# Lower bound on step coverage with a saturated surface reaction

A precursor diffuses into a blind via and is consumed on the wall. If the surface reaction saturates, the growth rate falls less than the concentration does. The derivation below turns this into a guaranteed step coverage that needs no solution of the nonlinear diffusion equation.

## Premises and conventions

The via is a cylinder of diameter $d$ and depth $L$. The coordinate $z$ runs from the mouth, $z=0$, to the floor, $z=L$.

1. The precursor concentration $C(z)\ge 0$ is uniform over each cross-section and steady in time. Its value at the mouth is $C_0$.
2. Transport along the via is diffusion with a constant diffusivity $D$. The precursor is consumed on the wall and not in the gas, and reaction products do not affect transport or reaction.
3. With $c=C/C_0$, the number of molecules consumed per unit wall area and time is proportional to $c/(1+Kc)$, where $K\ge 0$ is a dimensionless constant at fixed $C_0$ and temperature.
4. Consumption on the floor is neglected, so the diffusive flux vanishes at $z=L$.
5. The film is treated as thin enough to leave $d$ unchanged. Each consumed molecule adds the same film volume everywhere.

Let $R_0$ be the consumption flux on the wall at the mouth, where $c=1$. This fixes the constant of proportionality in premise 3:

$$
R(c)=R_0 f(c),\qquad f(c)=\frac{(1+K)\,c}{1+Kc},\qquad f(1)=1. \tag{1}
$$

Step coverage $S$ is the film thickness on the wall at the floor edge divided by that on the wall at the mouth. By premises 1 and 5 it equals the ratio of the two consumption fluxes:

$$
S=\frac{R(c(z=L))}{R_0}=f(c(z=L)). \tag{2}
$$

## Step 1: balance on a slice

A slice of thickness $dz$ has cross-section $\pi d^2/4$ and wall area $\pi d\,dz$. The net diffusive inflow is $D(\pi d^2/4)\,C''(z)\,dz$, and the wall consumes $\pi d\,R\,dz$. Equating the two gives

$$
D\,\frac{d^2C}{dz^2}=\frac{4R}{d}.
$$

Now set $x=z/L$ and write $c$ as a function of $x$. Primes from here on mean derivatives with respect to $x$:

$$
c''=\varphi f(c),\qquad \varphi=\frac{4R_0L^2}{d\,D\,C_0},\qquad c(0)=1,\qquad c'(1)=0. \tag{3}
$$

## Step 2: two properties of the rate law

For $c\ge 0$, differentiation and subtraction give

$$
f'(c)=\frac{1+K}{(1+Kc)^2}>0,\qquad 1-f(c)=\frac{1-c}{1+Kc}. \tag{4}
$$

The rate therefore rises with concentration, and $f(c)\le 1$ whenever $c\le 1$.

The profile does satisfy $c\le 1$. Since $f(c)\ge 0$, equation (3) gives $c''\ge 0$, so $c'$ does not decrease with $x$. It ends at $c'(1)=0$, hence $c'\le 0$ throughout the via. The concentration does not rise with depth, and

$$
0\le c(1)\le c(x)\le 1. \tag{5}
$$

## Step 3: concentration at the floor

Integrate (3) from $x$ to 1 and use $c'(1)=0$:

$$
c'(x)=-\varphi\int_x^1 f(c(s))\,ds.
$$

Integrate again from 0 to 1 and use $c(0)=1$:

$$
c(1)=1-\varphi\int_0^1\!\int_x^1 f(c(s))\,ds\,dx.
$$

The region of integration is $0\le x\le s\le 1$. For fixed $s$, the variable $x$ runs from 0 to $s$ and contributes a factor $s$. Exchanging the order of integration gives

$$
c(1)=1-\varphi\int_0^1 s\,f(c(s))\,ds. \tag{6}
$$

The weight $s$ is the scaled distance a molecule must diffuse to reach the wall element that consumes it.

By (4) and (5), $f(c(s))\le 1$. Replacing $f$ by 1 in (6) makes the subtracted term no smaller, and $\int_0^1 s\,ds=1/2$. Therefore

$$
c(1)\ge 1-\frac{\varphi}{2}=b,\qquad b=1-\frac{2R_0L^2}{d\,D\,C_0}. \tag{7}
$$

## Step 4: from concentration to step coverage

Assume $b>0$. Both $b$ and $c(1)$ then lie in the range where $f$ increases, so applying $f$ to both sides of (7) preserves the inequality. With (2),

$$
\boxed{\,S\ge\frac{(1+K)\,b}{1+Kb},\qquad b=1-\frac{2R_0L^2}{d\,D\,C_0}>0\,} \tag{8}
$$

## Consequences

**Effect of saturation.** At fixed $b$, which includes fixed $R_0$, the derivative of the bound is

$$
\frac{\partial}{\partial K}\,\frac{(1+K)b}{1+Kb}=\frac{b(1-b)}{(1+Kb)^2}\ge 0.
$$

For $K=0$, a first-order reaction, the guaranteed coverage is $b$. A larger $K$ at the same mouth flux raises the guarantee whenever $0<b<1$.

**A matching upper bound.** Equations (5) and (7) give $c(s)\ge b$ at every depth, so $f(c(s))\ge f(b)$. Inserting this in (6), with $\varphi/2=1-b$, yields

$$
c(1)\le c_{\mathrm{up}}=1-(1-b)f(b),\qquad S\le f(c_{\mathrm{up}}). \tag{9}
$$

The step coverage is thus enclosed between $f(b)$ and $f(c_{\mathrm{up}})$.

**Largest permitted mouth flux.** Suppose a step coverage of at least $S_t$ is required, with $0<S_t<1$. Solving $f(b_t)=S_t$ for $b_t$ gives

$$
b_t=\frac{S_t}{1+K(1-S_t)}. \tag{10}
$$

Bound (8) guarantees the target if $b\ge b_t$, that is, if

$$
R_0\le R_{\max}=(1-b_t)\,\frac{d\,D\,C_0}{2L^2}. \tag{11}
$$

Here $R_0$ is varied through the reaction rate constant, with $K$, $C_0$ and $D$ held fixed.

**Molecular flow.** For a long cylinder with diffuse reflection at the wall and a mean free path much longer than $d$, the Knudsen diffusivity is

$$
D=\frac{d\,\bar v}{3},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}, \tag{12}
$$

where $m$ is the mass of the precursor molecule and $\bar v$ its mean thermal speed. Substitution in (7) gives

$$
b=1-\frac{6R_0}{C_0\bar v}\left(\frac{L}{d}\right)^2. \tag{13}
$$

At fixed $R_0$, $C_0$ and $\bar v$, the via dimensions enter through the aspect ratio $L/d$.

## Numerical illustration: ruthenium seed in a deep via

Consider a ruthenium seed deposited by CVD at 450 K in a via with $d=$ 2 µm and $L=$ 30 µm. The chemistry is a model with these assumed parameters:

- molecular mass of the precursor: 640 amu
- pressure of the pure precursor feed at the mouth: 1 Pa
- consumption flux at the mouth wall: $R_0=$ 5 × 10¹⁴ cm⁻² s⁻¹
- saturation constant: $K=$ 4
- collision cross-section: $\sigma=$ 1 nm²

**Flow regime.** The mean free path in the feed gas is $k_BT/(\sqrt2\,\sigma p)=$ 4.39 mm, more than a hundred via diameters. Equation (12) is therefore used for $D$.

**Transport.** The ideal-gas law gives $C_0=p/(k_BT)=$ 1.61 × 10¹⁴ cm⁻³. The mean speed is $\bar v=$ 122 m/s, and the diffusivity is $D=$ 0.813 cm²/s.

**Bound.** Equation (7) gives

$$
b=1-\frac{2R_0L^2}{d\,D\,C_0}=0.656,
$$

which is positive, so (8) applies:

$$
S\ge\frac{(1+K)b}{1+Kb}=0.905.
$$

A first-order reaction with the same mouth flux would have a guaranteed coverage of 0.656. The upper bound (9) gives $S\le$ 0.917.

**Film thickness.** For a seed 50 nm thick on the wall at the mouth, the thickness on the wall at the floor edge lies between 45.3 nm and 45.9 nm in this model.

**Tighter target.** For a required step coverage of 0.95, equation (10) gives $b_t=$ 0.792. By (11), the target is guaranteed for a mouth flux up to $R_{\max}=$ 3.03 × 10¹⁴ cm⁻² s⁻¹. This is below the assumed $R_0$, so the bound guarantees the tighter target after the reaction rate constant is reduced by the factor $R_{\max}/R_0=$ 0.606, with $K$, $C_0$ and $D$ unchanged.

The guaranteed step coverage falls as the mouth flux rises, but for $K=$ 4 it stays above the straight line of a first-order reaction, and it meets the target $S_t=$ 0.95 at $R_{\max}$. The gap between the lower bound (8) and the upper bound (9) widens with $R_0$, so the enclosure is tightest at high coverage. The curves show these bounds against $R_0$ for the via with $d=$ 2 µm and $L=$ 30 µm, with $C_0$ and $D$ held at the values above; for $K=0$ only the lower bound is drawn.

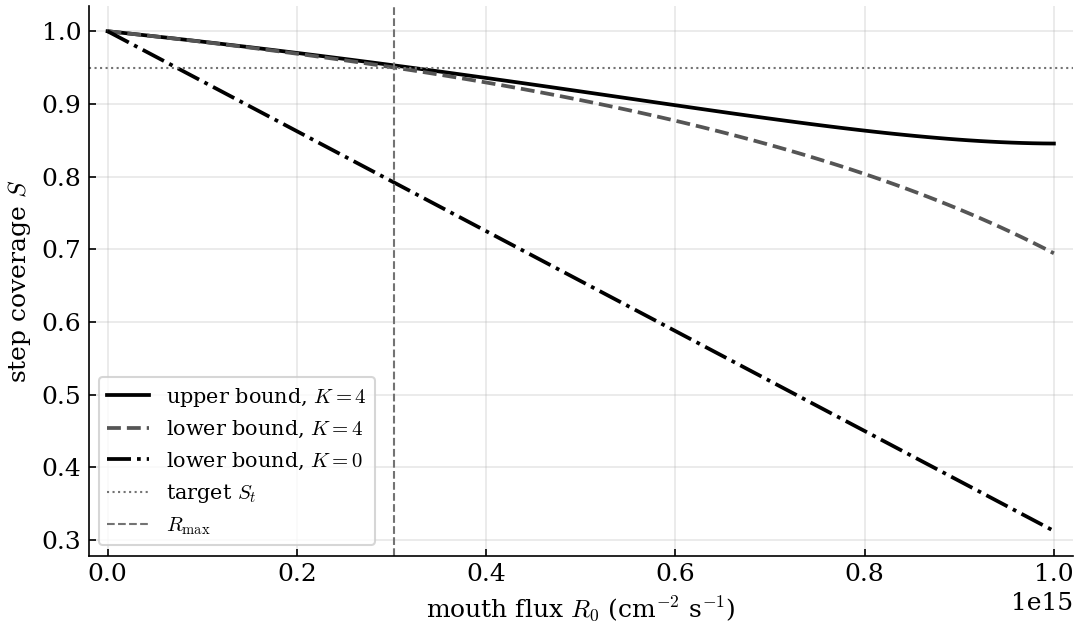

